**The one-phonon ceiling of a polaron band: a guided solution with one phonon**

**1. The chain and its conventions**

One electron moves on a ring of N sites, with N → ∞ at the end. The lattice constant and ħ are 1. The Holstein Hamiltonian is

H = −t Σ_j (c†_j c_{j+1} + h.c.) + Ω Σ_j b†_j b_j + g Σ_j n_j (b_j + b†_j), with t, Ω, g > 0.

The bare band is e_k = −2t cos k, and ε_k = e_k + 2t is its height above the bottom. The coupling is measured by λ = g²/(2tΩ). The example has Ω = 0.4 t and λ = 0.1, so g² = 0.0800 t².

E(k) denotes the lowest energy at total momentum k, and E_gs the lowest of all E(k).

**Pause and predict.** The bare band has width 4t, which is larger than Ω here. Can E(k) follow it to the top?

**2. Why there is a ceiling**

Take the normalised ground state ψ and add a phonon of momentum q with b†_q = N^(−1/2) Σ_j e^(iqj) b†_j. Commuting H through b†_q gives

H b†_q ψ = (E_gs + Ω) b†_q ψ + (g/√N) ρ_q ψ, with ρ_q = Σ_j e^(iqj) n_j.

For one electron, ρ_q multiplies each position state by a phase, so the last term has norm g/√N. The vector b†_q ψ has norm at least 1. Hence H has an energy within g/√N of E_gs + Ω, at a total momentum that q shifts to any allowed value. As N → ∞,

E(k) ≤ E_gs + Ω for every k.

The polaron bandwidth is therefore at most Ω. A polaron of momentum k − q and a distant phonon of momentum q have the energy E(k − q) + Ω. The minimum over q is E_gs + Ω, so this continuum starts at the same energy for every k.

**Pause and predict.** Suppose states may hold at most n phonons. Where does the ceiling go?

Let ψ be the ground state with at most n − 1 phonons, with energy E_gs(n−1). Adding a phonon gives a state allowed under the cap n, and the commutator step goes through unchanged. The ceiling is E_gs(n−1) + Ω. For n = 1 the companion electron is bare, and the ceiling is −2t + Ω.

**3. The smallest model: one level and one phonon**

A finite matrix has no continuum, so the relative motion must stay infinite. Everything else can be cut down to at most one phonon. At total momentum k the basis is

- |k⟩: the electron with momentum k and no phonon;
- |k; r⟩ = N^(−1/2) Σ_j e^(ikj) c†_{j+r} b†_j |vac⟩: one phonon, with the electron r sites from it.

Let a be the amplitude of |k⟩ and ψ_r that of |k; r⟩.

**Pause and predict.** Where does k enter the equations for ψ_r?

The phonon cannot hop, so electron hopping changes r without producing a k-dependent phase:

E a = e_k a + g ψ_0
E ψ_r = Ω ψ_r − t(ψ_{r+1} + ψ_{r−1}) + g a δ_{r0}

The momentum enters through the single level e_k. That level is attached to site r = 0 of a chain whose plane waves have energies Ω − 2t cos p. The continuum starts at Ω − 2t for every k, as the capped argument requires.

**4. Solving it**

Below the continuum, try ψ_r = ψ_0 e^(−κ|r|) with κ > 0. The sites r ≠ 0 give

E = Ω − 2t cosh κ.

The site r = 0 gives −2t sinh κ ψ_0 = g a. Eliminating a with the first equation leaves

2t sinh κ (e_k − E) = g².

Define the detuning Δ_k = ε_k − Ω and the depth below the ceiling δ = 2t(cosh κ − 1). Then

2t sinh κ (Δ_k + δ) = g².

Where the bracket is positive, the left side rises continuously with κ from 0 to infinity. There is one solution for each k and each g > 0. The polaron state exists across the whole zone and stays below the ceiling.

The full band also has a closed form when k is written as a function of E:

−2t cos k = E + g²/√((E − Ω)² − 4t²), for E < Ω − 2t.

**Pause and predict.** Let g be small and Δ_k > 0. Is δ proportional to g² or to g⁴?

For small κ, the condition gives κ ≈ g²/(2tΔ_k), while δ ≈ tκ². Thus

δ ≈ g⁴/(4tΔ_k²).

At the crossing Δ_k = 0 this expression does not apply. There the condition becomes 2t²κ³ ≈ g², so δ ≈ t(g²/2t²)^(2/3).

**5. One momentum solved by hand**

**Pause and predict.** Which k makes e_k − E as simple as possible?

Choose e_k = Ω, that is cos k = −Ω/(2t), which requires Ω ≤ 2t. Now e_k − E = 2t cosh κ, and the condition collapses to

sinh 2κ = g²/(2t²), so E = Ω − √(2t² + √(4t⁴ + g⁴)).

Expanding the root gives δ ≈ g⁴/(16t³). This agrees with the weak-coupling formula, since Δ_k = 2t at this momentum.

In the example, k = 0.564 π and κ = 0.0200. The depth is δ = 4.00 × 10⁻⁴ t, and the leading formula gives 4.00 × 10⁻⁴ t.

**6. How flat is the band?**

Differentiate e_k = E + g²/(2t sinh κ) along the band. The result is

dE/dk = Z · 2t sin k, with 1/Z = 1 + g² cosh κ/(4t² sinh³ κ).

By the Hellmann–Feynman theorem Z = dE/de_k is the weight |a|² of the state without a phonon. Because Z > 0, the band rises from k = 0 to k = π.

**Pause and predict.** What happens to Z as the band approaches the ceiling?

There κ → 0 at fixed g, so Z → 0. The band flattens because the state becomes an electron loosely bound to a phonon, and the energy of that pair does not depend on k in the continuum part of the model.

How does the polaron band pass from the bare level to the ceiling? The plot shows E(k) in the one-phonon model for Ω = 0.4 t and λ = 0.1, together with the lowest energy at g = 0, which is the lower of e_k and Ω − 2t. The coupling rounds off the corner at k = 0.205 π, and beyond it the band flattens just beneath the ceiling.

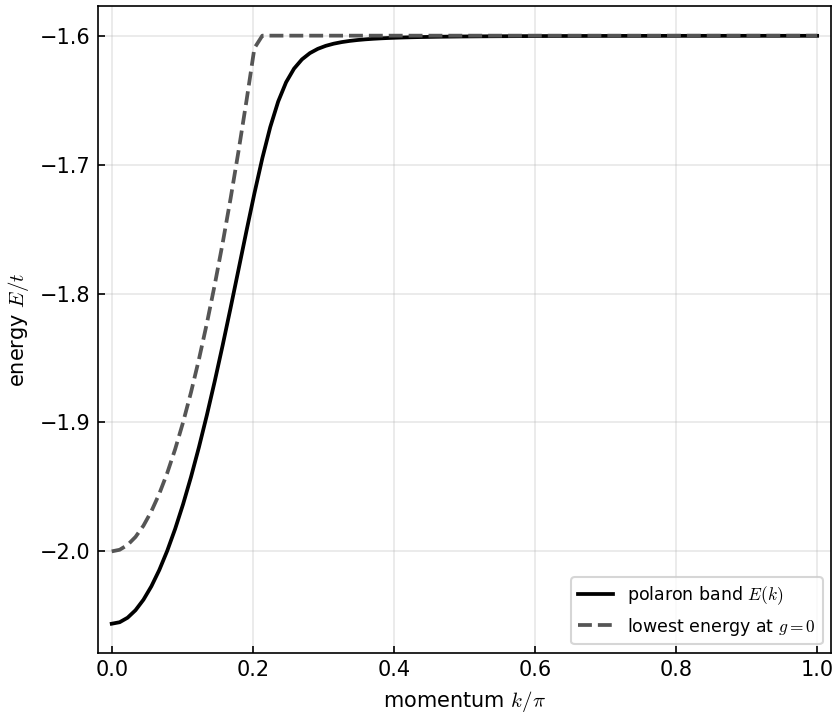

Solving the condition at four momenta gives, with energies in units of t:

k = 0: e_k = −2, E = -2.0561, δ = 0.456, Z = 0.936

k = 0.205 π (the crossing): e_k = -1.6000, E = -1.7159, δ = 0.116, Z = 0.660

k = 0.564 π: e_k = 0.4000, E = -1.6004, δ = 4.00 × 10⁻⁴, Z = 4.00 × 10⁻⁴

k = π: e_k = 2, E = -1.6001, δ = 1.23 × 10⁻⁴, Z = 6.86 × 10⁻⁵

Between the last two momenta the bare energy rises by 1.60 t, while the polaron energy rises by 2.76 × 10⁻⁴ t.

**7. Comparison with the chain that allows any number of phonons**

**Pause and predict.** Is the width of the one-phonon band below Ω?

It is 0.456 t, which exceeds Ω = 0.4 t. This does not contradict section 2. The ground state at k = 0 has been lowered by a virtual phonon, whereas the electron beside the one allowed phonon has not. Measured from −2t, the top of the band lies at 0.39988 t, below Ω. With no cap on the phonon number, both electrons are dressed, the ceiling is E_gs + Ω, and the width cannot exceed Ω.

The depth also needs a correction. Consider an electron at momentum 0 beside a phonon of momentum k, with ε_k > Ω, and work to second order in g on the ring. Relative to the ground state plus Ω, two shifts remain:

- The electron absorbs the phonon and emits it again. This contributes −(g²/N)/(ε_k − Ω).
- The electron emits a second phonon into the occupied mode k. The squared matrix element is 2g²/N instead of g²/N, so the excess is −(g²/N)/(ε_k + Ω).

The sum equals the first-order shift from a contact attraction of strength

U_k = g² [1/(ε_k − Ω) + 1/(ε_k + Ω)]

at r = 0. A weak attraction on the relative chain binds with 2t sinh κ = U_k. To leading order in g, at fixed k with ε_k > Ω, the uncapped chain therefore has

E_gs + Ω − E(k) ≈ U_k²/(4t) = g⁴ ε_k² / [t(ε_k² − Ω²)²].

The one-phonon model keeps the first term of U_k and lacks the second. At k = π, its leading depth is 1.23 × 10⁻⁴ t, whereas the uncapped result is 4.08 × 10⁻⁴ t, larger by a factor of 3.31. Both depths scale as g⁴. The ceiling and the flattening survive, while the prefactor changes.

**8. Two and three dimensions**

**Pause and predict.** Does an arbitrarily weak coupling keep the state below the ceiling in every dimension?

On a d-dimensional simple cubic lattice (a square lattice for d = 2), let ε_q be the bare energy above the band bottom. The one-phonon condition becomes

Δ_k + δ = g² I_d(δ), where I_d(δ) is the average over q of 1/(ε_q + δ).

Near the bottom, ε_q ≈ tq². The behaviour of I_d as δ → 0 decides the outcome for Δ_k > 0:

- d = 1: I_1 = 1/√(4tδ + δ²) diverges as a power. The depth is proportional to g⁴.
- d = 2: I_2 grows as (1/4πt) ln(t/δ). A solution exists for every k, with δ proportional to t exp(−4πtΔ_k/g²) at weak coupling.
- d = 3: I_3(0) is finite, because the volume element q² dq cancels the 1/q² divergence. A bound state requires Δ_k < g² I_3(0). If g² I_3(0) < 12t − Ω, the band meets the continuum inside the zone and ends there.

In this model, the one-dimensional band therefore flattens beneath the ceiling across the zone, the two-dimensional band approaches it exponentially closely, and the three-dimensional band can end at a finite momentum.